# Kinematic thresholds for hole injection from an n⁺ poly-Si anode

Dear colleague,

An electron that tunnels through a gate oxide reaches the anode with energy to spare, and one collision there can turn that energy into a hole deep in the valence band. If the hole lies deep enough, it can enter the oxide over the valence-band barrier. The least electron energy for this depends on where the two electrons end up after the collision. Below I derive that energy for each possible outcome, convert it into a gate voltage, and evaluate it for an n⁺ poly-Si anode on SiO₂.

## 1. Premises and conventions

All band energies are electron energies, taken in the anode at its interface with the oxide.

- $E_c$ and $E_v$ are the conduction and valence edges, and $E_g=E_c-E_v$.
- The arriving electron has energy $E_c+E$, with $E\ge 0$.
- A hole of depth $h$ is an empty state at $E_v-h$.
- The oxide valence edge at the interface lies $\Phi_h$ below $E_v$. A hole can pass over the barrier only if $h\ge\Phi_h$. Image-force lowering and tunnelling of holes are left out.
- States below the anode Fermi level $E_F$ are full and states above it are empty.
- The collision involves two electrons and exchanges no energy with phonons.
- Crystal momentum is not imposed as a constraint. Imposing it could remove final states but could not add any, so the thresholds below would remain lower bounds.
- Bands are continuous, and the valence band has occupied states at the depths considered.

The gate is positive. The field in the anode surface layer then points towards the oxide, and the force on an electron points away from it. Electron energies therefore rise towards the interface, and the n⁺ surface is first depleted and, with enough band bending, inverted. I consider two surface conditions:

1. **n-type surface.** The arriving electron is a majority carrier. No valence state is empty, so both electrons must end in the conduction band. I call this majority ionisation. To begin with, let the conduction states be empty down to $E_c$; Section 5 lifts this restriction.
2. **Inverted surface.** The Fermi level lies below the valence edge by
$$d=E_v-E_F>0 .$$
The arriving electron is a minority carrier, and the valence states between $E_v-d$ and $E_v$ are empty. I call a collision that uses at least one of them minority ionisation.

## 2. The energy balance

Before the collision, one electron is at $E_c+E$ and the other is in the valence band at $E_v-h$. Afterwards they occupy states at $\varepsilon_1$ and $\varepsilon_2$. The second electron has left a hole of depth $h$. Energy conservation reads
$$E_c+E+E_v-h=\varepsilon_1+\varepsilon_2 ,$$
and hence
$$h=E+E_c+E_v-\varepsilon_1-\varepsilon_2 .\tag{1}$$

The hole is deepest when both final energies are as low as the empty states allow. Since the bands are continuous, two distinct states can lie as close to the lowest empty energy as we like. The Pauli principle therefore does not shift the bound.

## 3. The three outcomes

Let $m$ be the number of final states that lie in the valence band.

**Both in the conduction band, $m=0$.** The lowest final energies are $\varepsilon_1=\varepsilon_2=E_c$. Equation (1) gives
$$h\le E+E_c+E_v-2E_c=E-E_g .$$

**One in each band, $m=1$.** The lowest energies are $\varepsilon_1=E_c$ and $\varepsilon_2=E_v-d$, so
$$h\le E+E_c+E_v-E_c-(E_v-d)=E+d .$$

**Both in the valence band, $m=2$.** Now $\varepsilon_1=\varepsilon_2=E_v-d$, and
$$h\le E+E_c+E_v-2(E_v-d)=E+E_g+2d .$$

Moving one final state from the conduction edge to the lowest empty valence state releases $E_g+d$, and this energy goes to the hole. The three bounds are therefore one formula:
$$h_m^{\max}=E-E_g+m\,(E_g+d),\qquad m=0,1,2 .\tag{2}$$

The carrier count differs between the outcomes. For $m=0$ the collision adds one conduction electron and one hole. For $m=1$ it fills one hole and makes another, so neither number changes. For $m=2$ it removes one conduction electron, fills two holes and makes one, so both numbers fall by one. Minority ionisation thus produces a deep hole at the expense of shallow ones, without multiplying carriers.

## 4. Thresholds for passing over the barrier

The deepest hole just reaches the oxide valence edge when $h_m^{\max}=\Phi_h$. Solving (2) for $E$ gives
$$E_m=\Phi_h+E_g-m\,(E_g+d),\tag{3}$$
or, written out,
$$E_0=\Phi_h+E_g,\qquad E_1=\Phi_h-d,\qquad E_2=\Phi_h-E_g-2d .$$

Because $E$ cannot be negative, the last expression is a threshold under the condition $\Phi_h\ge E_g+2d$. The full reduction is
$$E_0-E_2=2\,(E_g+d).$$

To see that injection opens right at $E_m$, take an electron with a small excess $x=E-E_m>0$. Let $u\ge0$ and $v\ge0$ be the heights of the two final states above their lowest allowed energies. Equations (1) to (3) then give
$$h=\Phi_h+x-u-v .$$
The hole clears the barrier if $u+v\le x$. In the $(u,v)$ plane this is a right triangle with two legs of length $x$ and area
$$A=\tfrac12x^2 ,\tag{4}$$
provided the empty states extend at least $x$ above their lowest energy. For final states in the valence band this means $x\le d$. The triangle shrinks to a point at $x=0$ and has a finite area for every $x>0$, so $E_m$ is the onset under the stated premises.

## 5. An n-type surface with a filled conduction edge

If the surface is still degenerate n-type, the Fermi level lies $\eta\ge0$ above $E_c$, and the states between $E_c$ and $E_c+\eta$ are full. Both electrons must then end at $E_c+\eta$ or higher. Equation (1) gives
$$h\le E-E_g-2\eta ,$$
and the majority threshold becomes
$$E_0(\eta)=\Phi_h+E_g+2\eta .\tag{5}$$
The value $\Phi_h+E_g$ is recovered at $\eta=0$, where the Fermi level has come down to the conduction edge.

## 6. From electron energy to gate voltage

You set a voltage, whereas $E$ is measured from a band edge that moves with the surface condition. Let $qV$ be the height of the cathode Fermi level above the anode Fermi level, with $q$ the elementary charge. Consider an electron that leaves the cathode at its Fermi level and loses no energy before the collision. It arrives at $E_F+qV$.

At the n-type surface $E_F=E_c+\eta$, so $E=qV+\eta$. Setting this equal to (5) gives
$$qV_{\rm maj}=\Phi_h+E_g+\eta .\tag{6}$$

At the inverted surface $E_F=E_c-E_g-d$, so $E=qV-E_g-d$. Setting this equal to $E_2$ gives
$$qV_{\rm min}=\Phi_h-E_g-2d+E_g+d=\Phi_h-d .\tag{7}$$

Both results say the same thing: $qV$ must equal the depth of the oxide valence edge below the anode Fermi level. The reason is that in both cases the two electrons can end at $E_F$, so the whole energy $qV$ is available to place the hole below $E_F$.

The two reductions follow by subtraction:
$$E_0(\eta)-E_2=2\,(E_g+d+\eta),\qquad q\,(V_{\rm maj}-V_{\rm min})=E_g+d+\eta .$$
The voltage threshold falls by half as much as the energy threshold. Inversion raises the conduction edge relative to the Fermi level by $E_g+d+\eta$, and at fixed voltage the electron arrives with that much less energy above the edge.

## 7. Illustration: n⁺ poly-Si on SiO₂

The hole barrier is $\Phi_h=$ 4.7 eV. I assign the poly-Si grains the gap of crystalline silicon, 1.12 eV at 300 K (compiled value, Wing 2021). For the inverted surface I take an assumed $d=$ 0.1 eV, and for the n-type surface an assumed $\eta=0$. Occupations remain sharp at $E_F$, as in the premises.

As a test case, let an electron arrive with $E=$ 4 eV. Equations (2) and (3) give:

| Final states | $m$ | Threshold $E_m$ (eV) | Deepest hole for the test electron (eV) |
|---|---:|---:|---:|
| both in conduction band | 0 | 5.82 | 2.88 |
| one in each band | 1 | 4.60 | 4.10 |
| both in valence band | 2 | 3.38 | 5.32 |

The first two outcomes leave the hole short of the barrier, while the third carries it past. The excess over the lowest threshold is $x=$ 0.620 eV. In the third outcome $u$ and $v$ are each at most $d$, so $u+v$ is at most 0.200 eV, which is less than $x$. Every pair of empty valence states therefore yields a hole that clears the barrier, not just the lowest pair.

Setting $h_m^{\max}=\Phi_h$, the step that leads from (2) to (3), means finding where each line of deepest hole against $E$ meets the barrier, plotted here for $\Phi_h=$ 4.7 eV, $E_g=$ 1.12 eV and $d=$ 0.1 eV. The three lines are parallel, and each final state moved into the valence band shifts the crossing down in electron energy by $E_g+d=$ 1.22 eV. At the test energy of 4 eV only the line for $m=2$ lies above the barrier.

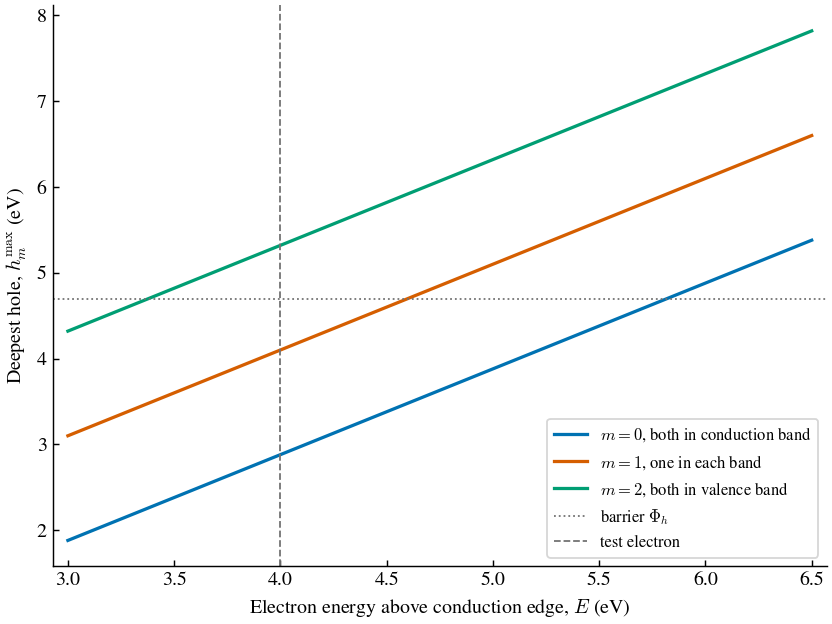

Between majority and full minority ionisation, the energy threshold drops by 2.44 eV. Equations (6) and (7) give the corresponding voltages: 5.82 V for the n-type surface and 4.60 V for the inverted one, a reduction of 1.22 V. In this model, an n⁺ gate biased between these two voltages can inject holes over the barrier by a single collision if its surface is inverted with the assumed $d$, but not if its surface is n-type with $\eta=0$.